Dear colleague,

The first estimate below, for the direct relativistic shift $\Delta E$ of the valence $s$ level in Cu, Ag and Au, is \textbf{wrong}: it carries a hydrogenic term unchanged into a screened field.

I use atomic units, omit the rest energy and work to first order in $\alpha^2$. One electron moves in a fixed potential $V$ that runs from $-Z/r$ near a point nucleus to $-z/r$ outside a finite core. Its nonrelativistic energy is $E=-z^2/(2\nu^2)$, where $\nu=n-\mu$ and the quantum defect $\mu$ is taken independent of energy. For Dirac quantum number $\kappa$, write $k=|\kappa|=j+1/2$ and $\gamma=\sqrt{k^2-(Z\alpha)^2}$.

\textbf{The wrong attempt.} For a bare nucleus the Dirac spectrum gives
\begin{equation}
\frac{\Delta E}{E}=\frac{(Z\alpha)^2}{n}\left(\frac1k-\frac{3}{4n}\right).
\label{bare}
\end{equation}
Arguing that relativity acts near the nucleus, keep $Z$ throughout and replace $n$ by $\nu$:
\begin{equation}
\frac{\Delta E_{\rm w}}{E}=\frac{(Z\alpha)^2}{\nu}\left(\frac1k-\frac{3}{4\nu}\right)\qquad\text{(wrong)}.
\label{wrong}
\end{equation}

\textbf{The symptom.} Since $dE/d\nu=z^2/\nu^3$, this amounts to an apparent change of quantum defect along a Rydberg series of
\begin{equation}
-\frac{\nu^3\Delta E_{\rm w}}{z^2}=\frac{(Z\alpha)^2}{2k}-\frac{3(Z\alpha)^2}{8z}\sqrt{-2E}.
\end{equation}
The regular solution, integrated across a finite core, is analytic in $E$, so the core cannot supply the square root. That term must come from the Coulomb tail, which contains no $Z$. The faulty line is Eq.~(\ref{wrong}), where $3/(4\nu)$ keeps the factor $(Z\alpha)^2$.

\textbf{The mended derivation.} Assume that the electron penetrates an inner zone, extending to $Zr\gg1$, in which $E-V\simeq Z/r$. Take the relativistic change of $\mu$ from this zone's asymptotic phase alone. There the large and small radial components obey
\begin{equation}
\frac{dP}{dr}+\frac{\kappa P}{r}=\left(\frac2\alpha+\frac{Z\alpha}{r}\right)Q,\qquad
\frac{dQ}{dr}-\frac{\kappa Q}{r}=-\frac{Z\alpha}{r}P.
\end{equation}
With $x=\sqrt{8Zr}$, the regular solution in Bessel functions is
\begin{equation}
Q=Z\alpha J_{2\gamma}(x),\qquad P=\kappa J_{2\gamma}(x)-\frac x2\frac{dJ_{2\gamma}}{dx}.
\end{equation}
At large $x$, $P\propto\sqrt{x}\,\sin(x-\pi\gamma-\pi/4)$. Nonrelativistically $\gamma=k$, so the phase advances by $\pi\,\delta\mu$, with
\begin{equation}
\delta\mu=k-\gamma\simeq\frac{(Z\alpha)^2}{2k}.
\end{equation}
Matching to the decaying solution in the tail gives Sommerfeld's formula for charge $z$, with effective quantum number $N=\nu-\delta\mu$:
\begin{equation}
E+\Delta E=\frac{1}{\alpha^2}\left[\left(1+\frac{z^2\alpha^2}{N^2}\right)^{-1/2}-1\right]
\simeq-\frac{z^2}{2N^2}+\frac{3z^4\alpha^2}{8N^4}.
\end{equation}
Expanding in $\delta\mu$,
\begin{equation}
\frac{\Delta E}{E}=\frac{(Z\alpha)^2}{\nu k}-\frac{3(z\alpha)^2}{4\nu^2}.
\label{right}
\end{equation}
The second term is $3kz^2/(4\nu Z^2)$ times the first in magnitude. For $Z\gg z$, therefore,
\begin{equation}
\Delta E\simeq-\frac{(Z\alpha)^2z^2}{2\nu^3(j+1/2)},\qquad
\frac{\Delta E}{E}\simeq\frac{(Z\alpha)^2}{\nu(j+1/2)},
\end{equation}
a $Z^2$ law at fixed $z$, $\nu$ and $j$. Along an isoelectronic sequence $Z-z$ is fixed instead. At high charge $z/Z\to1$ and $\nu\to n$, so Eq.~(\ref{right}) becomes Eq.~(\ref{bare}) and $\Delta E\propto Z^4$.

\textbf{The size of the error.} Subtraction gives
\begin{equation}
\Delta E_{\rm w}-\Delta E=\frac{3\alpha^2z^2(Z^2-z^2)}{8\nu^4}.
\end{equation}
This is independent of $j$, so fine-structure intervals would not expose it.

Model the three neutral atoms by $z=1$, $k=1$ and an assumed common $\nu=1.5$, giving $E=-6.05$ eV. Equations~(\ref{right}) and (\ref{wrong}) yield these model values:

\begin{center}
\begin{tabular}{lccccc}
 & $Z$ & $\Delta E/E$ (\%) & $\Delta E$ (eV) & $\Delta E_{\rm w}$ (eV) & error (eV)\\
\hline
Cu & 29 & 2.98 & $-0.180$ & $-0.0903$ & 0.0902\\
Ag & 47 & 7.84 & $-0.474$ & $-0.237$ & 0.237\\
Au & 79 & 22.2 & $-1.34$ & $-0.670$ & 0.670
\end{tabular}
\end{center}

For $Z\gg z$ the wrong estimate loses the fraction $3k/(4\nu)$ of the stabilisation, here about half in all three atoms.

Would the trend with nuclear charge have betrayed the mistake? The plot shows $\Delta E$ from Eq.~(\ref{right}) and $\Delta E_{\rm w}$ from Eq.~(\ref{wrong}) against $Z$, at fixed $z=1$, $k=1$ and $\nu=1.5$. Both follow a $Z^2$ law, so the wrong curve has the right shape and only its size is at fault, with a gap that widens from 0.0902 eV at Cu to 0.670 eV at Au.

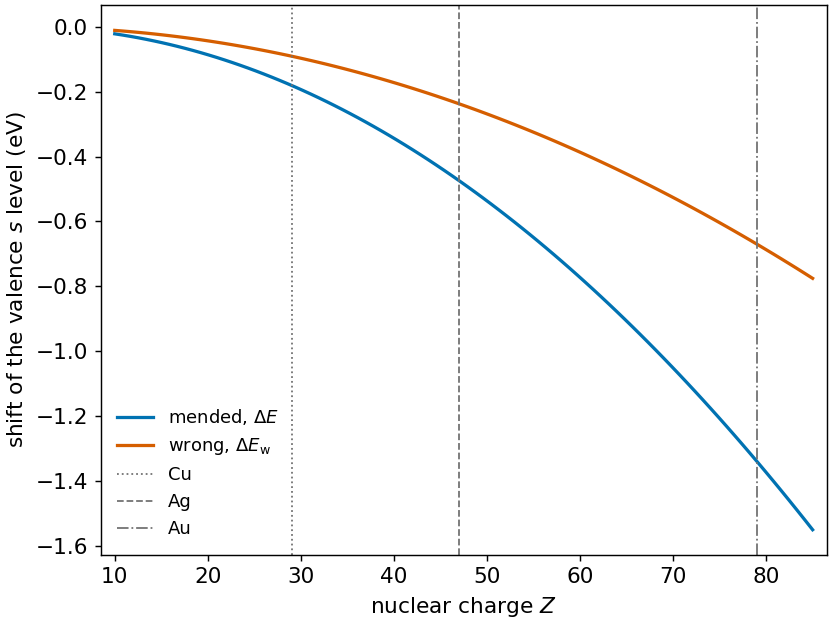

With best wishes